## Appendix: Mn–O and Mn–Mn hopping in MnO under pressure

### Problem

A rock-salt MnO crystal in its paramagnetic state at room temperature is put under a hydrostatic pressure $P$ = 10 GPa. Its bulk modulus is $B$ = 154 GPa (compiled value, arXiv:2001.10975). Take $B$ as independent of pressure and the structure as cubic throughout.

The hopping model has three assumed parameters: a Mn–O distance $d_0$ = 2.2 Å at zero pressure, a d-state radius $r_d$ = 0.9 Å that does not change with pressure, and a dimensionless p–d coefficient $|\eta_{pd\sigma}|$ = 3.0.

1. Derive the distance law of the d–d matrix elements $V_{dd\sigma}, V_{dd\pi}, V_{dd\delta}$.
2. Derive the distance law of $V_{pd\sigma}$ for an oxygen p wave whose extent follows the spacing.
3. Evaluate the matrix elements at zero pressure and at $P$.
4. Compare the rise of $V_{pd\sigma}$ with that for a localised p state.

### Conventions and premises

Plane waves $|\mathbf k\rangle=\Omega^{-1/2}e^{i\mathbf k\cdot\mathbf r}$ are normalised in a volume $\Omega$ and have energy $\hbar^2k^2/2m$, with $m$ the free-electron mass. The d level lies at the bottom of this band, $E_d=0$. A d state at the origin couples to the waves by

$$\langle\mathbf k|\Delta|d_m\rangle=\sqrt{\frac{4\pi}{3}}\left(\frac{r_d^3}{\Omega}\right)^{1/2}\frac{\hbar^2k^2}{m}\,Y_{2m}(\hat{\mathbf k}),$$

which defines $r_d$ and fixes the phase of the d state. The $z$ axis runs along the bond, and $m=0,\pm1,\pm2$ label σ, π and δ; the symbol $m$ in $\hbar^2/m$ remains the mass.

### Solution

**1. Two d states.** Let the second d state sit at $d\,\hat{\mathbf z}$. Second-order perturbation theory through the plane waves gives

$$V_{ddm}=\sum_{\mathbf k}\frac{|\langle\mathbf k|\Delta|d_m\rangle|^2}{0-\hbar^2k^2/2m}\,e^{i\mathbf k\cdot\mathbf d}.$$

Elements between different $m$ vanish on integration over the azimuth. With $\sum_{\mathbf k}\to\Omega\int d^3k/(2\pi)^3$ the volume $\Omega$ cancels. Write $x=\cos\theta$ and let $g_m(x)$ be $|Y_{2m}|^2$ integrated over the azimuth:

$$g_0=\tfrac58(3x^2-1)^2,\quad g_1=\tfrac{15}{4}(x^2-x^4),\quad g_2=\tfrac{15}{16}(1-x^2)^2 .$$

Since each $g_m$ is even, the substitution $q=kd$ leads to

$$V_{ddm}=-\frac{1}{3\pi^2}\,\frac{\hbar^2r_d^3}{m\,d^5}\int_{-1}^{1}dx\,g_m(x)\int_0^\infty dq\,q^4\cos(qx).$$

The inner integral is given a convergence factor $e^{-s^2q^2}$, which represents a smooth cutoff of the coupling at large $k$, and $s\to0$ is taken at the end. It then equals

$$\frac{d^4}{dx^4}\left[\frac{\sqrt\pi}{2s}\,e^{-x^2/4s^2}\right]\;\to\;\pi\,\delta''''(x).$$

Four integrations by parts move the derivatives onto $g_m$; the boundary terms at $x=\pm1$ vanish as $s\to0$. The fourth derivatives are the constants $135$, $-90$ and $45/2$. Hence

$$V_{ddm}=\eta_{ddm}\frac{\hbar^2r_d^3}{m\,d^5},\qquad \eta_{ddm}=-\frac{g_m''''}{3\pi},$$

$$\eta_{dd\sigma}=-\frac{45}{\pi},\qquad \eta_{dd\pi}=\frac{30}{\pi},\qquad \eta_{dd\delta}=-\frac{15}{2\pi}.$$

**2. A d state and an extended p wave.** Let $\varphi(\mathbf r)$ be a real, normalised p wave centred on the oxygen site and symmetric about the bond. It is itself a superposition of the plane waves, so it couples to the d state in first order. For $m=0$, $\sqrt{4\pi/3}\,Y_{20}=\sqrt{5/3}\,P_2(\cos\theta)$. The factor $k^2P_2(\cos\theta)$ is produced from $e^{i\mathbf k\cdot\mathbf r}$ by the operator $-D$, where

$$D=\partial_z^2-\tfrac12(\partial_x^2+\partial_y^2).$$

Summing over the plane waves in $\varphi$ gives

$$V_{pd\sigma}=-\sqrt{\frac53}\,\frac{\hbar^2r_d^{3/2}}{m}\,(D\varphi)(0).$$

Now let the wave keep its shape and follow the spacing, $\varphi(\mathbf r)=d^{-3/2}w(\mathbf r/d)$, so that its wavenumbers scale as $1/d$. Normalisation supplies $d^{-3/2}$ and the two derivatives supply $d^{-2}$:

$$V_{pd\sigma}=\eta_{pd\sigma}\frac{\hbar^2r_d^{3/2}}{m\,d^{7/2}},\qquad \eta_{pd\sigma}=-\sqrt{\frac53}\,(Dw)(0).$$

The shape $w$ sets the coefficient, and reversing the p orbital reverses its sign. The assumed $|\eta_{pd\sigma}|$ therefore stands for a choice of $w$, and magnitudes are used below.

**3. Numbers.** From $B=-V\,dP/dV$ with constant $B$, the crystal volume $V$ shrinks by the factor $e^{-P/B}$, and each distance by its cube root:

$$d=d_0\,e^{-P/3B}.$$

At 10 GPa this gives $d$ = 2.153 Å. With $\hbar^2/m$ = 7.62 eV Å², the p–d element at zero pressure is

$$|V_{pd\sigma}|=3.0\times\left(7.62\ \text{eV Å}^2\right)\frac{(0.9\ \text{Å})^{3/2}}{(2.2\ \text{Å})^{7/2}}=1.24\ \text{eV}.$$

For d–d hopping, the nearest Mn–Mn distance in rock salt is $\sqrt2\,d$, which replaces $d$ in the law of part 1. At zero pressure it is 3.11 Å, so

$$V_{dd\sigma}=-\frac{45}{\pi}\left(7.62\ \text{eV Å}^2\right)\frac{(0.9\ \text{Å})^{3}}{(3.11\ \text{Å})^{5}}=−0.273\ \text{eV}.$$

The same formulas at the compressed distances complete the table.

| Model quantity | $P=0$ | $P$ = 10 GPa |
|---|---|---|
| Mn–O distance (Å) | 2.2 | 2.153 |
| $\lvert V_{pd\sigma}\rvert$ (eV) | 1.236 | 1.333 |
| $V_{dd\sigma}$ (eV) | −0.2729 | −0.3041 |
| $V_{dd\pi}$ (eV) | 0.1820 | 0.2028 |
| $V_{dd\delta}$ (eV) | −0.04549 | −0.05069 |

The relative changes do not contain $d_0$, $r_d$ or $\eta_{pd\sigma}$:

$$\frac{V_{pd\sigma}(P)}{V_{pd\sigma}(0)}=e^{7P/6B},\qquad \frac{V_{ddm}(P)}{V_{ddm}(0)}=e^{5P/3B}.$$

Under the stated premises the Mn–O hopping rises by 7.87 percent and the direct Mn–Mn hopping by 11.4 percent.

**4. A localised p state.** Suppose instead that the p state has a fixed size, lies at the same energy zero, and couples to the plane waves in proportion to $k\,Y_{10}(\hat{\mathbf k})$, with a constant independent of $d$. The two localised states are then joined in second order. The couplings contribute $k\cdot k^2$, the energy denominator $k^{-2}$ and the volume element $k^2$. Because $Y_{10}Y_{20}\propto x(3x^2-1)$ is odd, the sine part of the phase factor survives. Up to a constant factor,

$$V'_{pd\sigma}\propto\frac{1}{d^4}\int_{-1}^{1}dx\,x(3x^2-1)\int_0^\infty dq\,q^3\sin(qx).$$

With the same convergence factor the inner integral tends to $\pi\,\delta'''(x)$, and the double integral to $-18\pi$. It is finite and nonzero, so $V'_{pd\sigma}\propto d^{-4}$ and

$$\frac{V'_{pd\sigma}(P)}{V'_{pd\sigma}(0)}=e^{4P/3B}.$$

This is a rise of 9.04 percent. If the two descriptions agree at zero pressure, the localised one gives a p–d element larger by the factor $e^{P/6B}$ at pressure $P$, which is 1.09 percent at 10 GPa.

How strongly does each kind of hopping respond to pressure? The plot shows the relative rise in magnitude of the matrix elements between zero pressure and 10 GPa, with $B$ held at 154 GPa. Direct Mn–Mn hopping rises most steeply, and of the two Mn–O descriptions the localised p state gives the larger rise, by a gap that widens with pressure.

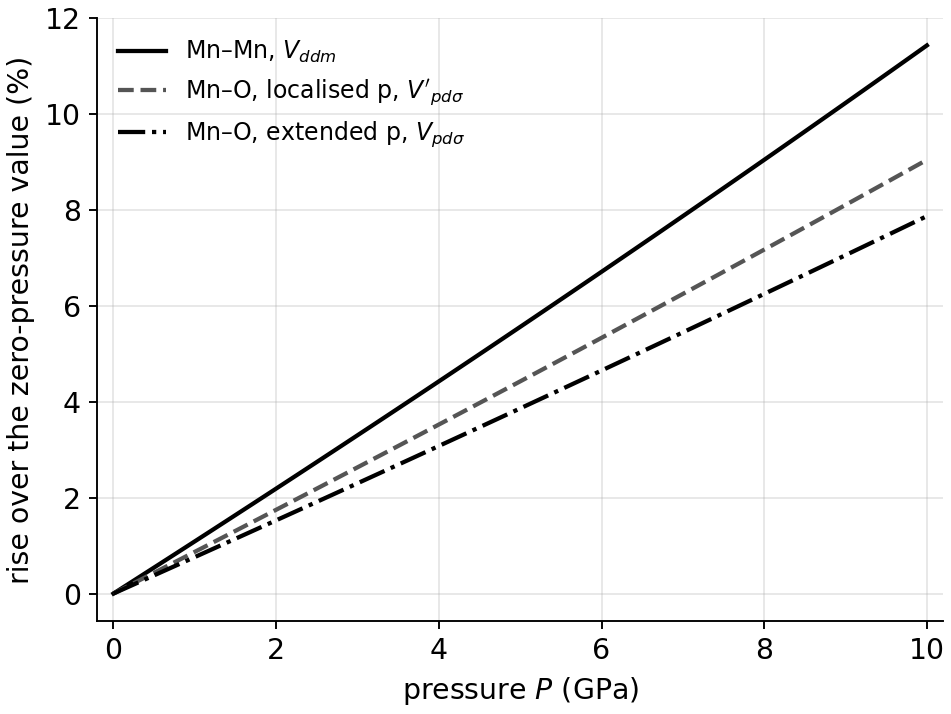

